Electron drift velocity from the turning point of an RF breakdown curve

Student: I'm told that the RF breakdown curve of a gas turns back at low pressure, and that the peak electron drift velocity there is πfd, with f the frequency and d the gap. No gas property appears in that. How can it be a measurement?

Lecturer: The gas enters through the place where the turn occurs. Let's take a model with one moving object, an electron swarm. Plane electrodes at x = 0 and x = d absorb every electron that touches them and emit none. The field is uniform with amplitude E₀ = V₀/d, where V₀ is the peak voltage, not the rms value. Space charge is absent. The drift follows the field instantly and linearly, so with a suitable zero of time

v(t) = v₀ cos ωt, v₀ = μE₀, μ = M/p, ω = 2πf.

The gas temperature is fixed, p is the pressure and M is a constant of the gas. For now there is no diffusion along x.

Student: Then integration gives x(t) = x₀ + δ sin ωt, with δ = v₀/ω. But electrons are born at all phases. Doesn't that smear x₀?

Lecturer: A new electron appears at its parent's position and then has the same drift velocity. It therefore shares the parent's centre x₀, and so does the whole avalanche. The avalanche survives if x₀ − δ > 0 and x₀ + δ < d. Such centres fill a strip of width d − 2δ.

Student: So why isn't the limit δ = d?

Lecturer: An electron's full excursion is 2δ, from one extreme to the other. The best-placed centre is x₀ = d/2, and it survives while δ < d/2. At δ ≥ d/2 every avalanche meets an electrode within one period.

Student: That gives a limit on the amplitude. It doesn't yet give a curve that turns.

Lecturer: We need gain and a second loss. Let the ionization frequency, averaged over a period, be kE₀. Let electrons also diffuse to a side wall with frequency D/Λ², where D = G/p and Λ is the sideways diffusion length. For a surviving centre, the electron number N obeys, averaged over a period,

dN/dt = (kE₀ − G/(pΛ²)) N.

Growth thus needs two things at once:

gain above side loss: V₀ > Gd/(kΛ²p)
survival between the electrodes: V₀ < πfd²p/M

Student: The first boundary is a hyperbola, falling with p. The second is a straight line, rising with p. They cross once.

Lecturer: And the crossing is the turn. Equating the two boundaries gives

pₜ² = MG/(πkΛ²fd), Vₜ = πfd²pₜ/M.

At a pressure p > pₜ the gas ignites for voltages between Vₜpₜ/p and Vₜp/pₜ. At p ≤ pₜ that interval is empty. So the curve comes in along the hyperbola towards lower pressure, reaches pₜ, and goes back to higher pressure along the line. At the corner

v₀ = MVₜ/(pₜd) = πfd.

Student: Numbers, please. Say a hydrogen reactor at 13.56 MHz with a 3 cm gap.

Lecturer: I'll use that frequency and gap with a model gas. Its assumed constants are M = 5000 m² Pa/(V s), G = 25000 m² Pa/s and k = 5000 m/(V s), and the assumed side length is Λ = 3 mm. The corner then lies at

pₜ = 46.6 Pa, Vₜ = 357 V,

and the peak drift velocity there is 1.28 × 10⁶ m/s. At twice the corner pressure, ignition runs from 179 V to 715 V. The pressures and voltages belong to the model gas, not to hydrogen.

Student: You assumed that the drift follows the field instantly. Do your own numbers allow it?

Lecturer: Take the friction law μ = e/(mν), with e the elementary charge, m the electron mass and ν the collision frequency. At the corner ν/ω = 19.2, so the velocity amplitude with inertia, eE₀/(m√(ν² + ω²)), is 0.9987 of the one we used.

Student: And what does the experimenter learn?

Lecturer: They read pₜ and Vₜ from the curve and assign the velocity πfd to the reduced field Vₜ/(dpₜ). In this model that returns the gas constant: M = πfd²pₜ/Vₜ. That's where the gas was hiding.

Student: I suspect your linear ionization law. Choose another, and the corner moves.

Lecturer: It moves in pressure and voltage, but not in velocity. Write s = E₀/p and let the ionization frequency be pK(s), with K positive, continuous and increasing. Our law was K = ks. The gain condition becomes p² > G/(Λ²K(s)), and survival requires s < sₜ = πfd/M. As s rises, the pressure needed falls, until s reaches sₜ. The lowest pressure on the boundary is therefore at s = sₜ, where v₀ = Msₜ = πfd, whatever K is.

Student: My real objection is the diffusion you removed. Electrons spread along x too.

Lecturer: Then let's put it back. In the frame that oscillates with the swarm, treat the strip of width W = d − 2δ as having absorbing edges. The strip lies inside the gap at every phase, so this premise can't understate the loss. The slowest mode, sin(πξ/W) with ξ measured from one edge, decays with frequency π²D/W², which adds to the side loss. With the linear ionization law again, set b = 1 − 2δ/d and ε = (πΛ/d)². The threshold is now

p² = pₜ² (1 + ε/b²)/(1 − b).

Student: So the turn is the minimum of p over b. Setting the derivative to zero, I get

b³ + 3εb − 2ε = 0.

Lecturer: Right. The left side increases with b, so there is one positive root:

b = ∛(√(ε² + ε³) + ε) − ∛(√(ε² + ε³) − ε).

The peak drift velocity at the turn is v₀ = (1 − b)πfd.

Student: With your numbers?

Lecturer: ε = 0.0987 and b = 0.419. The turn moves to 76.4 Pa, and the velocity there is 7.43 × 10⁵ m/s. Someone who still assigned πfd to that point would overestimate the drift velocity by a factor 1.72.

The pressure p is plotted against the peak voltage V₀ for the model gas, with f = 13.56 MHz, d = 3 cm and Λ = 3 mm held fixed. Without diffusion along x, ignition needs a pressure above both the gain and the survival boundary, and the turn is the sharp corner where they cross. With diffusion along x, the threshold lies above both boundaries, and the turn is a rounded minimum at higher pressure.

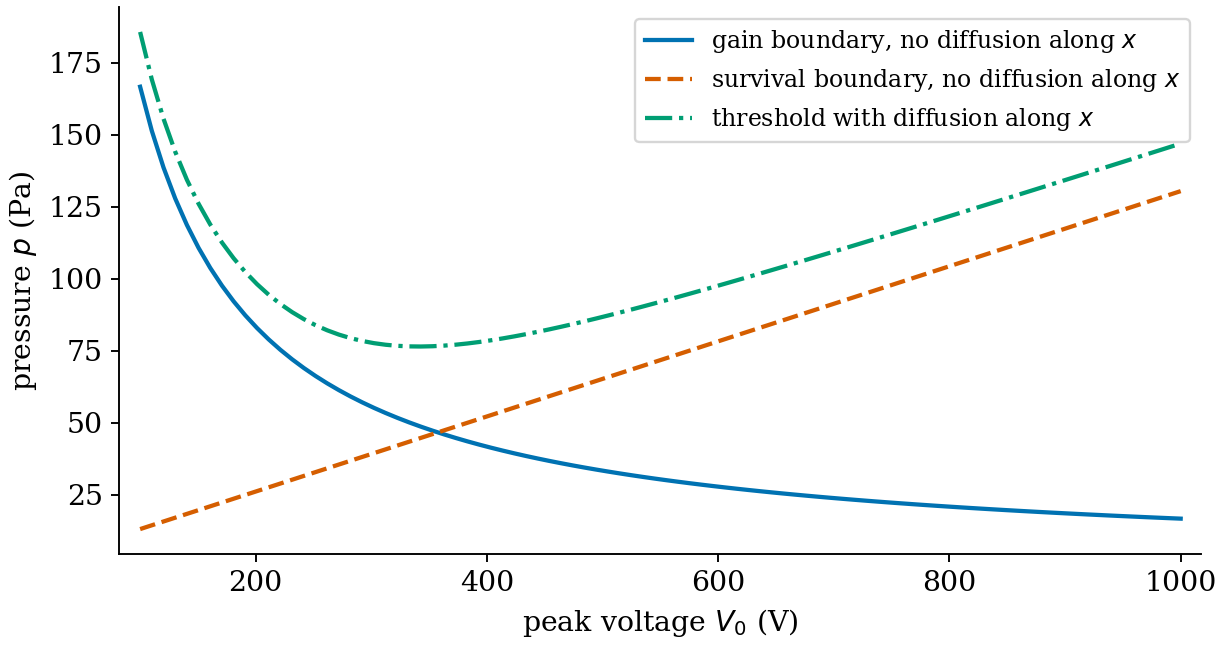

Student: So the rule fails!

Lecturer: Its premise does. The cubic gives b³ < 2ε, so b goes to zero with ε, and v₀ goes to πfd. With Λ cut to a tenth, v₀/(πfd) rises from 0.581 to 0.882. In the opposite limit of large ε, the cubic reduces to 3εb − 2ε = 0, and v₀ = πfd/3.

Student: Then I'd put it this way. For sinusoidal drift, v₀ = ωδ holds at any point of the curve. The step to πfd needs, at the turn, δ = d/2, and that follows when loss to the electrodes sets in abruptly.

Lecturer: Yes. Without diffusion along the gap the onset is abrupt, and the turn gives v₀ = πfd. In the strip model, diffusion along the gap makes the curve turn earlier, at δ = (1 − b)d/2.